Dear colleague,

Let a thin $n$-type sheet carry $N$ donors per unit area and meet a metal plane edge-on. If the electrostatic band bending is $V$ and the surroundings have permittivity $\varepsilon$, the sheet is emptied of electrons over a width $W=2\varepsilon V/(eN)$. Below I derive this width, the field inside it and the electron density beyond it, and then put in numbers for suspended MoS$_2$.

\paragraph{Premises and conventions.}
I use SI units, $e>0$ is the elementary charge, and $\varepsilon$ is the absolute permittivity, so that $\varepsilon=\varepsilon_0$ in vacuum. The metal fills $x\le 0$. The sheet lies in the half-plane $z=0$, $x>0$, and nothing depends on $y$. The premises are these.

(i) The sheet has no thickness, and its own polarisation is left out, so the permittivity is $\varepsilon$ throughout $x>0$. There is no gate and no charge outside the sheet and the metal.

(ii) The donors form a smooth, fixed charge density $+eN$ per unit area.

(iii) The energy of an electron in the sheet is $-e\phi$ plus a constant, where $\phi$ is the electrostatic potential. Thermal and kinetic energies are left out. In equilibrium $\phi$ therefore has one value wherever electrons are present, and $-e\phi$ is nowhere lower in a region without electrons, since electrons would otherwise move there.

(iv) The electrons are absent for $0<x<W$ and present for $x>W$. The metal surface has $\phi=0$, and the part of the sheet that holds electrons has $\phi=V>0$. The potential is bounded everywhere.

Premise (iv) does not make the conducting part of the sheet locally neutral. Its charge density is whatever keeps it at the potential $V$, and it has to be calculated along with $W$.

\paragraph{The boundary-value problem.}
All charge of the sheet lies at $z=0$, so $\phi(x,-z)=\phi(x,z)$ and it suffices to treat the quadrant $x>0$, $z>0$. Let $\sigma(x)$ be the net charge per unit area of the sheet. Gauss's law for a flat box around the sheet, with equal and opposite normal fields on its two faces, gives
\begin{equation}
\sigma(x)=-2\varepsilon\left.\frac{\partial\phi}{\partial z}\right|_{z=0^+}.
\label{gauss}
\end{equation}
In the depleted strip $\sigma=eN$. The potential therefore obeys Laplace's equation in the quadrant, with
\begin{equation}
\phi(0,z)=0,\qquad \phi(x>W,0)=V,\qquad
\left.\frac{\partial\phi}{\partial z}\right|_{0<x<W,\;z=0^+}=-\frac{eN}{2\varepsilon}.
\label{bc}
\end{equation}
Two pieces of the boundary have a given potential and the piece between them has a given normal field. I first solve this problem for any $W$, and then let equilibrium select $W$.

\paragraph{Unfolding the quadrant.}
Introduce coordinates $u$ and $v$ through $x+iz=W\sin(u+iv)$, which means
\begin{equation}
x=W\sin u\cosh v,\qquad z=W\cos u\sinh v,
\label{map}
\end{equation}
with $0<u<\pi/2$ and $v>0$. At fixed $v$ the point runs along a quarter of an ellipse with semi-axes $W\cosh v$ and $W\sinh v$. These quarter ellipses fill the quadrant once, so the map is one-to-one. It is analytic, and its derivative $W\cos(u+iv)$ does not vanish inside the strip, so Laplace's equation keeps its form:
\begin{equation}
\frac{\partial^2\phi}{\partial u^2}+\frac{\partial^2\phi}{\partial v^2}=0 .
\end{equation}
The three pieces of the boundary become the three sides of a half-strip. The side $u=0$ is the metal. The side $u=\pi/2$ is the conducting part of the sheet, where $x=W\cosh v$. The end $v=0$ is the depleted strip, where $x=W\sin u$. On that end $\partial x/\partial v=0$ and $\partial z/\partial v=W\cos u$, so the conditions (\ref{bc}) read
\begin{equation}
\phi(0,v)=0,\qquad \phi(\pi/2,v)=V,\qquad
\left.\frac{\partial\phi}{\partial v}\right|_{v=0}=-\frac{eNW}{2\varepsilon}\cos u .
\label{bcstrip}
\end{equation}

\paragraph{Solving in the strip.}
The function $2Vu/\pi$ is harmonic and has the right values on both long sides. The remainder $\phi-2Vu/\pi$ vanishes on both, so at each $v$ it has a sine series in $\sin 2nu$, $n=1,2,\dots$ Multiply Laplace's equation by $\sin 2nu$ and integrate over $u$ by parts twice. The boundary terms vanish, and the $n$th coefficient $c_n(v)$ obeys $c_n''=4n^2c_n$. Its solutions are $e^{2nv}$ and $e^{-2nv}$, and boundedness removes the first. Hence
\begin{equation}
\phi=\frac{2V}{\pi}u+\sum_{n=1}^{\infty}a_n\sin(2nu)\,e^{-2nv}.
\label{series}
\end{equation}
The end condition in (\ref{bcstrip}) requires
\begin{equation}
\sum_{n=1}^{\infty}2n\,a_n\sin 2nu=\frac{eNW}{2\varepsilon}\cos u .
\end{equation}
The integral needed to project on $\sin 2nu$ follows from $2\cos u\sin 2nu=\sin(2n+1)u+\sin(2n-1)u$:
\begin{equation}
\int_0^{\pi/2}\cos u\,\sin 2nu\,du
=\frac12\left(\frac1{2n+1}+\frac1{2n-1}\right)=\frac{2n}{4n^2-1}.
\label{proj}
\end{equation}
Since $\int_0^{\pi/2}\sin^2 2nu\,du=\pi/4$, the coefficients are
\begin{equation}
a_n=\frac{2eNW}{\pi\varepsilon}\,\frac{1}{4n^2-1}.
\label{an}
\end{equation}
The potential is now known for every choice of $W$.

\paragraph{The field in the depleted strip.}
Differentiate (\ref{series}) with respect to $u$ and let $v\to0$:
\begin{equation}
\left.\frac{\partial\phi}{\partial u}\right|_{v=0}
=\frac{2V}{\pi}+\frac{2eNW}{\pi\varepsilon}\,S(u),\qquad
S(u)=\sum_{n=1}^\infty\frac{2n\cos 2nu}{4n^2-1}.
\label{dphidu}
\end{equation}
For $0<u<\pi/2$ the series converges, and Abel's theorem justifies the limit. To sum it, split the fraction as in (\ref{proj}):
\begin{equation}
S(u)=\frac12\sum_{n=1}^\infty\left(\frac{\cos 2nu}{2n-1}+\frac{\cos 2nu}{2n+1}\right).
\end{equation}
Put $k=2n-1$ in the first part and $k=2n+1$ in the second. The cosines become $\cos(k+1)u$ and $\cos(k-1)u$, with $k$ odd. The second part starts at $k=3$, so I add its missing $k=1$ term, which is 1, and subtract it again. The terms with $\sin ku\,\sin u$ cancel between the two parts, leaving
\begin{equation}
S(u)=\cos u\sum_{k\,\mathrm{odd}}\frac{\cos ku}{k}-\frac12 .
\end{equation}
The last sum is the real part of
\begin{equation}
\sum_{k\,\mathrm{odd}}\frac{e^{iku}}{k}
=\frac12\ln\frac{1+e^{iu}}{1-e^{iu}}
=\frac12\ln\left(i\cot\frac u2\right)
=\frac12\ln\cot\frac u2+\frac{i\pi}{4}.
\end{equation}
Moreover $\cosh(\ln\cot\frac u2)=\frac12(\cot\frac u2+\tan\frac u2)=1/\sin u$, and the logarithm is positive in the strip, so $\ln\cot\frac u2=\mathrm{arccosh}(1/\sin u)$. Therefore
\begin{equation}
S(u)=\frac12\cos u\;\mathrm{arccosh}\frac1{\sin u}-\frac12 .
\label{S}
\end{equation}
On the strip $x=W\sin u$ and $dx/du=W\cos u=\sqrt{W^2-x^2}$. Inserting (\ref{S}) in (\ref{dphidu}) and dividing by $dx/du$ gives
\begin{equation}
\frac{d\phi}{dx}=\frac{eN}{\pi\varepsilon}\,\mathrm{arccosh}\frac Wx
+\frac{2\Delta}{\pi\sqrt{W^2-x^2}},\qquad
\Delta=V-\frac{eNW}{2\varepsilon}.
\label{fieldgen}
\end{equation}

\paragraph{The charge on the conducting part.}
On the side $u=\pi/2$ one has $\partial x/\partial u=0$ and $\partial z/\partial u=-W\sinh v$. With (\ref{gauss}),
\begin{equation}
\sigma=\frac{2\varepsilon}{W\sinh v}\left.\frac{\partial\phi}{\partial u}\right|_{u=\pi/2}.
\label{sigmau}
\end{equation}
The derivative again contains a sum, now with $\cos n\pi=(-1)^n$. Write $q=e^{-v}$, split the fraction as before and use $\arctan q=q-q^3/3+q^5/5-\dots$:
\begin{equation}
\sum_{n=1}^\infty\frac{2n(-1)^nq^{2n}}{4n^2-1}
=\frac12\left[\left(\frac1q-q\right)\arctan q-1\right]
=\sinh v\,\arctan e^{-v}-\frac12 .
\label{sumq}
\end{equation}
Since $\sin(2\arctan q)=2q/(1+q^2)=1/\cosh v$ and $2\arctan q<\pi/2$ for $q<1$, one has $2\arctan e^{-v}=\arcsin(1/\cosh v)=\arcsin(W/x)$. Also $W\sinh v=\sqrt{x^2-W^2}$. Equation (\ref{sigmau}) becomes
\begin{equation}
\sigma(x)=\frac{2eN}{\pi}\arcsin\frac Wx
+\frac{4\varepsilon\Delta}{\pi\sqrt{x^2-W^2}},\qquad x>W.
\label{sigmagen}
\end{equation}

\paragraph{Equilibrium selects the width.}
The same $\Delta$ multiplies the singular terms in (\ref{fieldgen}) and (\ref{sigmagen}). Each sign of it can be ruled out.

Suppose $\Delta>0$. Then $\sigma\to+\infty$ as $x$ approaches $W$ from the conducting side. The electron density is $n=N-\sigma/e$, so it would be negative there, which is impossible.

Suppose $\Delta<0$. Then $d\phi/dx\to-\infty$ as $x$ approaches $W$ from the depleted side. The potential falls towards $V$ there, so just inside the depleted strip $\phi>V$ and the electron energy $-e\phi$ is below its value in the conducting sheet. Electrons would enter the strip, against premise (iii).

There remains $\Delta=0$, which is the result:
\begin{equation}
W=\frac{2\varepsilon V}{eN}.
\label{W}
\end{equation}
With this width the in-plane field points towards the metal and has the magnitude
\begin{equation}
|E_x|=\frac{d\phi}{dx}=\frac{eN}{\pi\varepsilon}\,\mathrm{arccosh}\frac Wx,\qquad 0<x<W,
\label{field}
\end{equation}
and the electron density is
\begin{equation}
n(x)=N\left(1-\frac2\pi\arcsin\frac Wx\right)=\frac{2N}{\pi}\arccos\frac Wx,\qquad x>W.
\label{n}
\end{equation}
This solution meets every equilibrium condition. The density (\ref{n}) is positive for $x>W$ and starts from zero at $x=W$. The slope (\ref{field}) is positive, so $\phi<V$ throughout the depleted strip and no electron gains energy by entering it.

\paragraph{The potential profile.}
Integrating (\ref{field}) from the metal gives
\begin{equation}
\phi(x)=\frac{eN}{\pi\varepsilon}\left[x\,\mathrm{arccosh}\frac Wx+W\arcsin\frac xW\right].
\label{profile}
\end{equation}
Differentiation confirms it: the derivative of the arccosh contributes $-W/\sqrt{W^2-x^2}$ and that of the arcsine contributes the opposite. At $x=0$ the bracket vanishes, and at $x=W$ it equals $\pi W/2$, so $\phi(W)=eNW/(2\varepsilon)=V$, in agreement with (\ref{W}).

\paragraph{A test by Coulomb's law.}
The field can also be summed directly from the charges, without the map. A line charge $\lambda$ per unit length produces the field $\lambda/(2\pi\varepsilon r)$ at distance $r$. The metal plane is replaced by an image charge $-\sigma(x')$ at $-x'$ for each charge $\sigma(x')$ at $x'$. At a point $x$ in the depleted strip,
\begin{equation}
E_x(x)=\frac1{2\pi\varepsilon}\,\mathrm P\!\!\int_0^\infty\sigma(x')\left[\frac1{x-x'}-\frac1{x+x'}\right]dx',
\end{equation}
where P denotes the principal value. The strip $0<x'<W$ has $\sigma=eN$ and integrates to a logarithm. For $x'>W$ insert (\ref{sigmagen}) with $\Delta=0$ and substitute $t=W/x'$. With $s=x/W$ the magnitude of the field, in units of $eN/(\pi\varepsilon)$, is
\begin{equation}
\frac12\ln\frac{1-s^2}{s^2}+\frac2\pi\int_0^1\frac{\arcsin t}{t\,(1-s^2t^2)}\,dt .
\label{coulomb}
\end{equation}
At $s=1/2$ numerical integration gives 1.31696, and $\mathrm{arccosh}\,2$ from (\ref{field}) is 1.31696. The charge tail in the conducting sheet is thus part of the solution: without the integral in (\ref{coulomb}) the field would be 0.549 in the same units.

\paragraph{What follows for a contact.}
The mean field across the depleted strip is $V/W=eN/(2\varepsilon)$, which does not depend on $V$. A larger band bending widens the strip in proportion and leaves the field at a given $x/W$ unchanged. The depleted charge per unit length of edge is $eNW=2\varepsilon V$, which does not depend on the doping.

Close to the metal, (\ref{field}) tends to $(eN/\pi\varepsilon)\ln(2W/x)$. This logarithmic growth comes from the jump between the donor charge and its image at $x=0$, and it belongs to a sheet of zero thickness. The potential (\ref{profile}) stays finite.

The disturbance of the electron density reaches beyond $W$. By (\ref{n}) the density is half the doping at $x=\sqrt2\,W$ and nine tenths of it at
\begin{equation}
x_{9/10}=\frac{W}{\cos(9\pi/20)}=\frac{W}{\sin(\pi/20)} .
\label{x90}
\end{equation}
For $x\gg W$ the net charge tends to $\sigma\simeq 2eNW/(\pi x)=4\varepsilon V/(\pi x)$. The number of electrons missing between the metal and a distance $L>W$, per unit length of edge, is
\begin{equation}
M(L)=NW+\int_W^L\frac{2N}{\pi}\arcsin\frac Wx\,dx
=\frac{2N}{\pi}\left[L\arcsin\frac WL+W\,\mathrm{arccosh}\frac LW\right].
\label{missing}
\end{equation}
It grows as $\ln L$ for large $L$. The length $W$ therefore marks where the electrons begin, and $M(L)/N$ is the width of a fully emptied strip that would lack the same number of electrons.

The potential reaches its final value $V$ at $x=W$, whereas the electron density only begins to rise there and reaches nine tenths of the doping at $x/W$ equal to 6.39. The plot shows $\phi/V$ from (\ref{profile}), continued by $\phi=V$ beyond $W$, and $n/N$ from (\ref{n}), which is zero in the depleted strip. With lengths in units of the equilibrium width (\ref{W}), both curves are the same for every $N$, $V$ and $\varepsilon$.

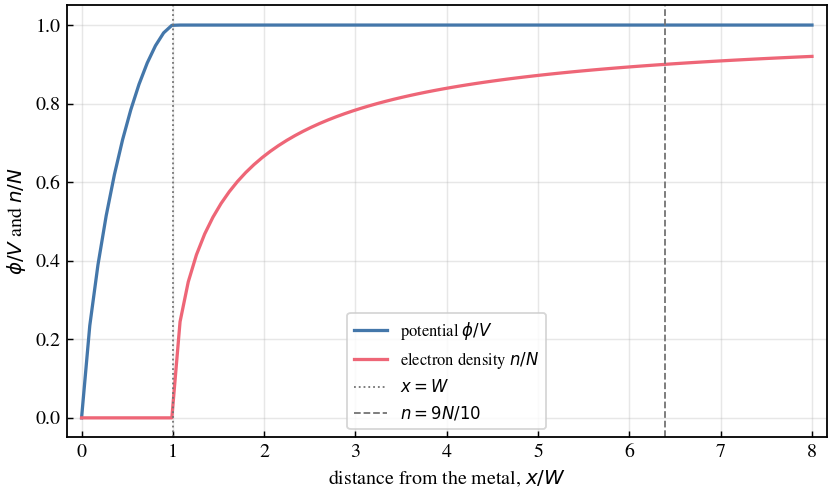

\paragraph{Numbers for suspended MoS$_2$.}
Take one suspended $n$-type layer in vacuum, with $N$ equal to 10¹² cm$^{-2}$ and an assumed band bending $V$ of 0.3 V. Since the surroundings are vacuum, $\varepsilon=\varepsilon_0$. Equation (\ref{W}) gives
\begin{equation}
W=\frac{2\varepsilon_0V}{eN},
\end{equation}
which is 3.32 nm. The mean in-plane field in the strip is 0.0905 V/nm. At the middle of the strip, (\ref{field}) gives 0.0759 V/nm and (\ref{profile}) gives a potential of 0.226 V, so more than half of the potential drop lies in the half of the strip next to the metal.

The electron density reaches half the doping at 4.69 nm from the metal and nine tenths of it at 21.2 nm. Up to an assumed distance $L$ of 1 $\mu$m, the missing electrons correspond to a fully emptied strip 15.6 nm wide.

Two lengths set this against the premises. The lattice constant $c$ of 2H MoS$_2$ is 12.294 \AA\ at 300 K (compiled value, arXiv:1605.07067). The 2H cell holds two layers, so I take $c/2$, or 0.615 nm, as the thickness of one layer; $W$ is 5.4 times as large. A square of side $W$ contains on average $NW^2$ donors, which is 0.11. This is less than one, so the smooth donor charge of premise (ii) is a genuine assumption here. The width of 3.32 nm is that of the smooth-sheet model at the assumed band bending, and a particular arrangement of separate donors is a different electrostatic problem.